\section*{Elastic energy and soft directions of composition modulations in a cubic crystal}

\subsection*{Premises and conventions}

I describe the composition by a real dimensionless field $\theta(\mathbf r)$. A volume element of composition $\theta$, cut free of its surroundings, takes the strain $\varepsilon^0_{ij}\theta$, where $\varepsilon^0_{ij}$ is a constant symmetric tensor. My premises are these.
\begin{enumerate}
\item The crystal is coherent, strains are small, and the energy density is quadratic in the elastic strain.
\item The moduli $C_{ijkl}$ are the same everywhere. They have the usual index symmetries and give a positive energy for every nonzero elastic strain.
\item The field $\theta$ is held fixed while the displacements relax. No external load acts, so the mean strain relaxes too.
\item The field is square integrable and periodic in a rectangular box of volume $V$. The box may have any orientation relative to the crystal axes.
\end{enumerate}
Repeated tensor indices are summed unless I say otherwise. I write the total strain as a mean value plus the gradient of a periodic displacement $\mathbf u$,
\begin{equation}
\varepsilon_{ij}=\bar\varepsilon_{ij}+\tfrac12\left(\partial_i u_j+\partial_j u_i\right).
\end{equation}
The elastic strain is the total strain minus the stress-free strain, so the energy is
\begin{equation}
E=\frac12\int_V C_{ijkl}\,(\varepsilon_{ij}-\varepsilon^0_{ij}\theta)(\varepsilon_{kl}-\varepsilon^0_{kl}\theta)\,d^3r .
\label{eq:start}
\end{equation}

\subsection*{Relaxing the displacements}

I expand $\theta=\sum_{\mathbf k}\theta_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ over the reciprocal vectors of the box, and $\mathbf u$ likewise with $\mathbf u_{\mathbf 0}=0$. Since both fields are real, $\theta_{-\mathbf k}=\theta_{\mathbf k}^*$ and $\mathbf u_{-\mathbf k}=\mathbf u_{\mathbf k}^*$. Parseval's theorem splits \eqref{eq:start} into independent terms, one for each $\mathbf k$.

The term with $\mathbf k=0$ is
\begin{equation}
\tfrac12 V C_{ijkl}(\bar\varepsilon_{ij}-\varepsilon^0_{ij}\theta_{\mathbf 0})(\bar\varepsilon_{kl}-\varepsilon^0_{kl}\theta_{\mathbf 0}).
\end{equation}
It is non-negative, and it vanishes for $\bar\varepsilon_{ij}=\varepsilon^0_{ij}\theta_{\mathbf 0}$. A uniform change of composition therefore costs no elastic energy under my premises.

For $\mathbf k\neq0$ I write $\mathbf k=k\mathbf n$ with $|\mathbf n|=1$ and define
\begin{equation}
\sigma^0_{ij}=C_{ijkl}\varepsilon^0_{kl},\qquad
t_i=\sigma^0_{ij}n_j,\qquad
\Gamma_{ik}(\mathbf n)=C_{ijkl}n_jn_l .
\end{equation}
The matrix $\Gamma$ is real and symmetric. For a real vector $\mathbf v\neq0$, the number $\mathbf v\cdot\Gamma\cdot\mathbf v$ is twice the energy density of the strain $\tfrac12(n_iv_j+n_jv_i)$. That strain is nonzero, because its contraction with $n_j$ is $\tfrac12[\mathbf v+(\mathbf n\cdot\mathbf v)\mathbf n]$, which vanishes only for $\mathbf v=0$. Hence $\Gamma$ is positive definite, and it has an inverse $\Omega=\Gamma^{-1}$.

The contribution of this wavevector to $E/V$ is $\tfrac12 w_{\mathbf k}$. Inserting the Fourier component of the elastic strain and using the index symmetries of $C_{ijkl}$, I get
\begin{equation}
w_{\mathbf k}=k^2\,\mathbf u_{\mathbf k}^*\cdot\Gamma\cdot\mathbf u_{\mathbf k}
-ik\,\theta_{\mathbf k}^*\,\mathbf t\cdot\mathbf u_{\mathbf k}
+ik\,\theta_{\mathbf k}\,\mathbf t\cdot\mathbf u_{\mathbf k}^*
+C_{ijkl}\varepsilon^0_{ij}\varepsilon^0_{kl}|\theta_{\mathbf k}|^2 .
\end{equation}
With $\mathbf z=k\mathbf u_{\mathbf k}+i\theta_{\mathbf k}\,\Omega\cdot\mathbf t$, the product $\mathbf z^*\cdot\Gamma\cdot\mathbf z$ reproduces the first three terms and adds $|\theta_{\mathbf k}|^2\,\mathbf t\cdot\Omega\cdot\mathbf t$. Completing the square therefore gives
\begin{equation}
w_{\mathbf k}=\mathbf z^*\cdot\Gamma\cdot\mathbf z+B(\mathbf n)|\theta_{\mathbf k}|^2,
\end{equation}
\begin{equation}
B(\mathbf n)=C_{ijkl}\varepsilon^0_{ij}\varepsilon^0_{kl}-\mathbf n\cdot\sigma^0\cdot\Omega(\mathbf n)\cdot\sigma^0\cdot\mathbf n .
\label{eq:B}
\end{equation}
The square is smallest at $\mathbf z=0$, which fixes the displacement:
\begin{equation}
\mathbf u_{\mathbf k}=-\frac{i}{k}\,\theta_{\mathbf k}\,\Omega\cdot\mathbf t .
\label{eq:u}
\end{equation}
Reversing $\mathbf k$ reverses $\mathbf t$ and leaves $\Omega$ unchanged, so \eqref{eq:u} satisfies $\mathbf u_{-\mathbf k}=\mathbf u_{\mathbf k}^*$ and describes a real displacement. The relaxed energy is
\begin{equation}
\frac{E}{V}=\frac12\sum_{\mathbf k\neq0}B(\mathbf n)\,|\theta_{\mathbf k}|^2 .
\label{eq:sum}
\end{equation}
The coefficient $B$ depends on the direction of $\mathbf k$ and not on its length. It also satisfies $0\le B\le C_{ijkl}\varepsilon^0_{ij}\varepsilon^0_{kl}$: it is the minimum of a non-negative form, and the subtracted term in \eqref{eq:B} is non-negative.

\subsection*{A localised inhomogeneity in an infinite crystal}

Now let $\theta$ be smooth and nonzero only in a bounded region, and let the box be a cube that grows without limit. I define $\theta(\mathbf k)=\int\theta(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^3r$, so that $\theta_{\mathbf k}=\theta(\mathbf k)/V$. Equation \eqref{eq:sum} becomes
\begin{equation}
E=\frac12\sum_{\mathbf k\neq0}\frac1V\,B(\mathbf n)\,|\theta(\mathbf k)|^2 .
\end{equation}
Each reciprocal vector occupies a volume $(2\pi)^3/V$, so this is a Riemann sum. The summand is bounded, decays rapidly at large $k$, and is continuous except possibly at $\mathbf k=0$. The cell at the origin contributes at most a constant divided by $V$. The limit is the Khachaturyan--Shatalov energy
\begin{equation}
E=\frac12\int B(\mathbf n)\,|\theta(\mathbf k)|^2\,\frac{d^3k}{(2\pi)^3}.
\label{eq:KS}
\end{equation}

\subsection*{Layers and plates}

Let $\theta$ depend on position through $\mathbf m\cdot\mathbf r$ alone, with $\mathbf m$ a fixed unit vector along a box edge. All its wavevectors are then parallel or antiparallel to $\mathbf m$. Because $B(-\mathbf n)=B(\mathbf n)$, I can take $B$ out of the sum, and Parseval's theorem gives
\begin{equation}
\frac{E}{V}=\frac12B(\mathbf m)\left(\langle\theta^2\rangle-\langle\theta\rangle^2\right),
\label{eq:layers}
\end{equation}
where angle brackets denote the average over the box.

For a plate with $\theta=1$ inside and $\theta=0$ outside, occupying a volume fraction $f$, the bracket equals $f(1-f)$. Dividing by $f$ and letting $f\to0$, I find an energy $\tfrac12B(\mathbf m)$ per volume of plate.

If $B_{\min}$ is the smallest value of $B$, then \eqref{eq:sum} also gives
\begin{equation}
\frac{E}{V}\ge\frac12B_{\min}\left(\langle\theta^2\rangle-\langle\theta\rangle^2\right)
\end{equation}
for every $\theta$ that meets the premises. Layers whose normal minimises $B$ reach this bound. I call such normals soft directions; finding them is now a problem in three-dimensional algebra.

\subsection*{Cubic crystal with dilatational misfit}

I take $\varepsilon^0_{ij}=\varepsilon\,\delta_{ij}$ and refer $\mathbf n$ to the cube axes. Let
\begin{equation}
\Delta=C_{11}-C_{12}-2C_{44},\qquad S=C_{11}+2C_{12}.
\end{equation}
The cubic moduli are
\begin{equation}
C_{ijkl}=C_{12}\delta_{ij}\delta_{kl}+C_{44}(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})+\Delta\sum_{p=1}^{3}\delta_{ip}\delta_{jp}\delta_{kp}\delta_{lp}.
\end{equation}
Positive energy requires $C_{44}>0$, $C_{11}-C_{12}>0$ and $S>0$. It follows that $3C_{11}=S+2(C_{11}-C_{12})>0$. Contraction with $n_jn_l$ gives, without a sum over $i$,
\begin{equation}
\Gamma_{ik}=C_{44}\delta_{ik}+(C_{12}+C_{44})n_in_k+\Delta\,n_i^2\delta_{ik}.
\label{eq:Gamma}
\end{equation}
Contraction with $\varepsilon\delta_{kl}$ gives $\sigma^0_{ij}=S\varepsilon\delta_{ij}$, hence $C_{ijkl}\varepsilon^0_{ij}\varepsilon^0_{kl}=3S\varepsilon^2$. Defining $Y$ by $\tfrac12B=Y\varepsilon^2$, I obtain
\begin{equation}
Y(\mathbf n)=\frac S2\left[3-S\,g(\mathbf n)\right],\qquad g(\mathbf n)=\mathbf n\cdot\Omega(\mathbf n)\cdot\mathbf n>0 .
\label{eq:Y}
\end{equation}
A soft direction is one that makes $g$ largest.

From \eqref{eq:Gamma}, $(\Gamma\cdot\mathbf n)_i=(C_{12}+2C_{44}+\Delta n_i^2)n_i$. Along $\langle100\rangle$, $\langle110\rangle$ and $\langle111\rangle$ all nonzero $n_i^2$ are equal, so $\mathbf n$ is an eigenvector of $\Gamma$ and $g$ is the reciprocal of its eigenvalue. The eigenvalues are $C_{11}$, $(C_{11}+C_{12}+2C_{44})/2$ and $(S+4C_{44})/3$, respectively. Substitution in \eqref{eq:Y} yields
\begin{equation}
Y_{100}=\frac{(C_{11}+2C_{12})(C_{11}-C_{12})}{C_{11}},
\label{eq:Y100}
\end{equation}
\begin{equation}
Y_{110}=\frac{(C_{11}+2C_{12})(C_{11}-C_{12}+6C_{44})}{2(C_{11}+C_{12}+2C_{44})},
\label{eq:Y110}
\end{equation}
\begin{equation}
Y_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
\label{eq:Y111}
\end{equation}
The difference between the last and the first is
\begin{equation}
Y_{111}-Y_{100}=\frac{S^2\,(2C_{44}-C_{11}+C_{12})}{C_{11}(S+4C_{44})}.
\label{eq:diff}
\end{equation}
Thus $\{100\}$ layers cost less than $\{111\}$ layers precisely when $2C_{44}>C_{11}-C_{12}$. I still have to compare them with every other orientation.

\subsection*{Soft directions when $2C_{44}>C_{11}-C_{12}$}

Here $\Delta<0$. For any real vector $\mathbf v$ I form
\begin{equation}
Q(\mathbf v)=\mathbf v\cdot\Gamma\cdot\mathbf v-C_{11}(\mathbf n\cdot\mathbf v)^2 .
\end{equation}
Since $C_{12}+C_{44}-C_{11}=-(C_{44}+\Delta)$, equation \eqref{eq:Gamma} gives
\begin{equation}
Q=C_{44}\left[|\mathbf v|^2-(\mathbf n\cdot\mathbf v)^2\right]+\Delta\left[\sum_i n_i^2v_i^2-(\mathbf n\cdot\mathbf v)^2\right].
\end{equation}
Let $a_{ij}=n_iv_j$. Lagrange's identity turns the first bracket into $\sum_{i<j}(a_{ij}-a_{ji})^2$. Expanding $(\mathbf n\cdot\mathbf v)^2$ turns the second into $-2\sum_{i<j}a_{ij}a_{ji}$. Therefore
\begin{equation}
Q=\sum_{i<j}\left[C_{44}(a_{ij}^2+a_{ji}^2)-2(C_{44}+\Delta)a_{ij}a_{ji}\right].
\label{eq:Q}
\end{equation}
Now $C_{44}+\Delta=C_{11}-C_{12}-C_{44}$. This number is greater than $-C_{44}$ because $C_{11}>C_{12}$, and less than $C_{44}$ because $\Delta<0$. With $2|a_{ij}a_{ji}|\le a_{ij}^2+a_{ji}^2$, each bracket in \eqref{eq:Q} is non-negative, and it vanishes only if $a_{ij}=a_{ji}=0$.

I choose $\mathbf v=\Omega\cdot\mathbf n$. Then $\mathbf v\cdot\Gamma\cdot\mathbf v=\mathbf n\cdot\mathbf v=g$, so $Q=g-C_{11}g^2\ge0$ and
\begin{equation}
g(\mathbf n)\le\frac1{C_{11}} .
\end{equation}
Equality needs $n_iv_j=0$ for all $i\ne j$. If two components of $\mathbf n$ were nonzero, this would force $\mathbf v=0$, which is impossible because $\Gamma\cdot\mathbf v=\mathbf n$. Equality therefore holds only along a cube axis. The $\langle100\rangle$ directions are the soft ones among all orientations.

The hard directions follow from the Cauchy--Schwarz inequality $1\le(\mathbf n\cdot\Gamma\cdot\mathbf n)\,g$. Here
\begin{equation}
\mathbf n\cdot\Gamma\cdot\mathbf n=C_{12}+2C_{44}+\Delta\sum_in_i^4\le\frac{S+4C_{44}}3,
\end{equation}
because $\Delta<0$ and $\sum_in_i^4\ge\tfrac13$, with equality only along $\langle111\rangle$. Hence $g\ge3/(S+4C_{44})$, and $Y$ is largest along $\langle111\rangle$.

\subsection*{The opposite sign and the isotropic case}

For $\Delta>0$ I solve $\Gamma\cdot\mathbf v=\mathbf n$ by components:
\begin{equation}
v_i=\frac{n_i\left[1-(C_{12}+C_{44})g\right]}{C_{44}+\Delta n_i^2}.
\end{equation}
Multiplying by $n_i$ and summing gives
\begin{equation}
\frac1g=\frac1s+C_{12}+C_{44},\qquad s=\sum_i\frac{n_i^2}{C_{44}+\Delta n_i^2}.
\label{eq:s}
\end{equation}
So $g$ grows with $s$. The function $x/(C_{44}+\Delta x)$ has second derivative $-2C_{44}\Delta/(C_{44}+\Delta x)^3<0$ for $0\le x\le1$. Since $\sum_in_i^2=1$, Jensen's inequality makes $s$ largest when every $n_i^2=\tfrac13$, and nowhere else. The soft directions are then $\langle111\rangle$.

For $\Delta=0$, equation \eqref{eq:s} gives the same $g$ for every $\mathbf n$, and no direction is preferred.

\subsection*{Illustration: a composition wave in InGaAsP}

I model a bulk InGaAsP crystal in which the In fraction on the group-III sublattice varies about its mean, while the As fraction on the group-V sublattice stays fixed. The deviation of the In fraction is $\theta=A\cos(\mathbf q\cdot\mathbf r)$. I assume the moduli $C_{11}=$ 100 GPa, $C_{12}=$ 55 GPa and $C_{44}=$ 50 GPa, a misfit coefficient $\varepsilon=$ 0.07 per unit In fraction, and an amplitude $A=$ 0.05. The results belong to this model.

The assumed moduli give $2C_{44}=$ 100 GPa and $C_{11}-C_{12}=$ 45.0 GPa, so the soft directions are $\langle100\rangle$. The mean of $\theta$ is zero and $\langle\theta^2\rangle=A^2/2$. Equation \eqref{eq:layers} then gives
\begin{equation}
\frac EV=\frac12\,Y(\mathbf n)\,\varepsilon^2A^2 .
\label{eq:wave}
\end{equation}
The wavelength drops out. Equations \eqref{eq:Y100}--\eqref{eq:Y111} and \eqref{eq:wave} yield:

\begin{center}
\begin{tabular}{lcc}
Wave direction & $Y$ (GPa) & $E/V$ (J\,cm$^{-3}$)\\
\hline
$\langle100\rangle$ & 94.5 & 0.579\\
$\langle110\rangle$ & 142 & 0.870\\
$\langle111\rangle$ & 154 & 0.941
\end{tabular}
\end{center}

I can check the first row in real space. For $\mathbf q$ along $x$, equation \eqref{eq:u} gives $\varepsilon_{xx}=(S/C_{11})\varepsilon\theta$ and no other total strain. The stress $\sigma_{xx}$ vanishes, while $\sigma_{yy}=\sigma_{zz}=-Y_{100}\varepsilon\theta$ acts on the elastic strains $-\varepsilon\theta$. The local energy density is $Y_{100}\varepsilon^2\theta^2$, whose average is \eqref{eq:wave}.

At equal amplitude, a $\langle111\rangle$ wave stores 1.63 times the elastic energy of a $\langle100\rangle$ wave. In this model, elastic energy therefore favours composition modulations that form layers parallel to $\{100\}$.

The curve for the model's $C_{44}=$ 50 GPa rises from its minimum at $[001]$ to a maximum at $[111]$, whereas the curve for 10 GPa has its minimum at $[111]$ and the one for 22.5 GPa is flat. Plotted is $Y(\mathbf n)$ as $\mathbf n$ turns from $[001]$ through $[111]$ to $[110]$, with $C_{11}=$ 100 GPa and $C_{12}=$ 55 GPa held fixed. The two lower values of $C_{44}$ are assumed for comparison.

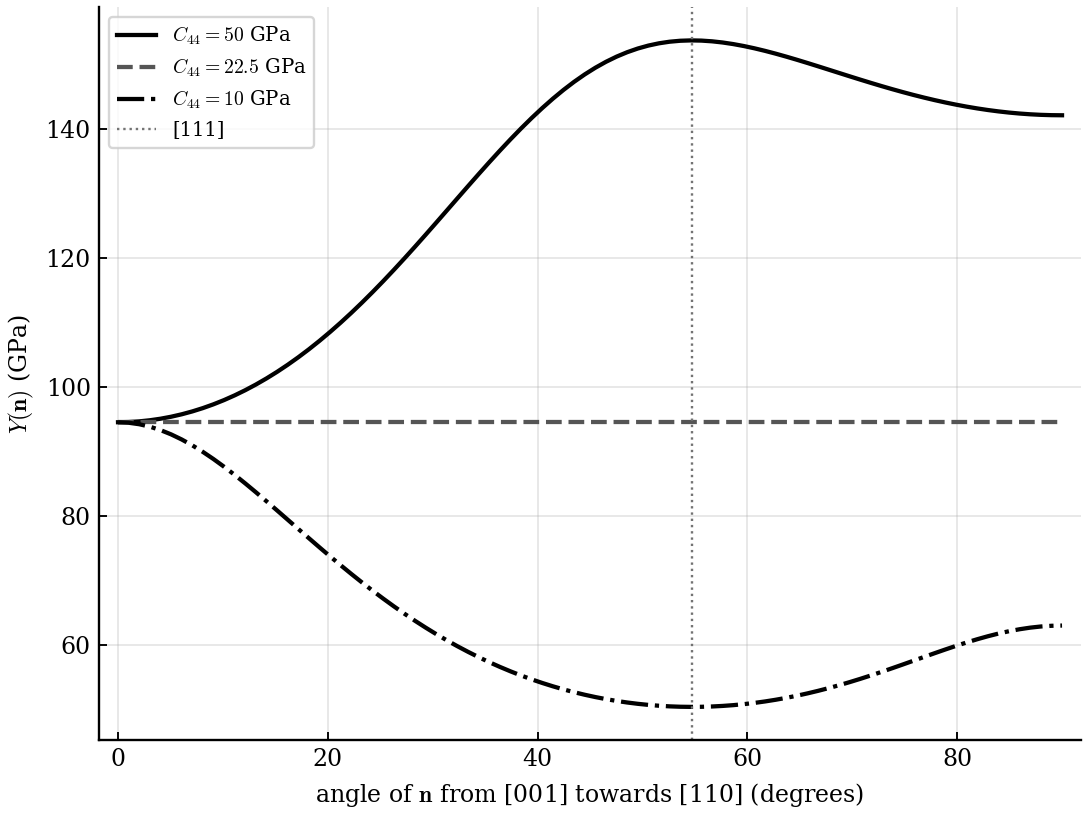

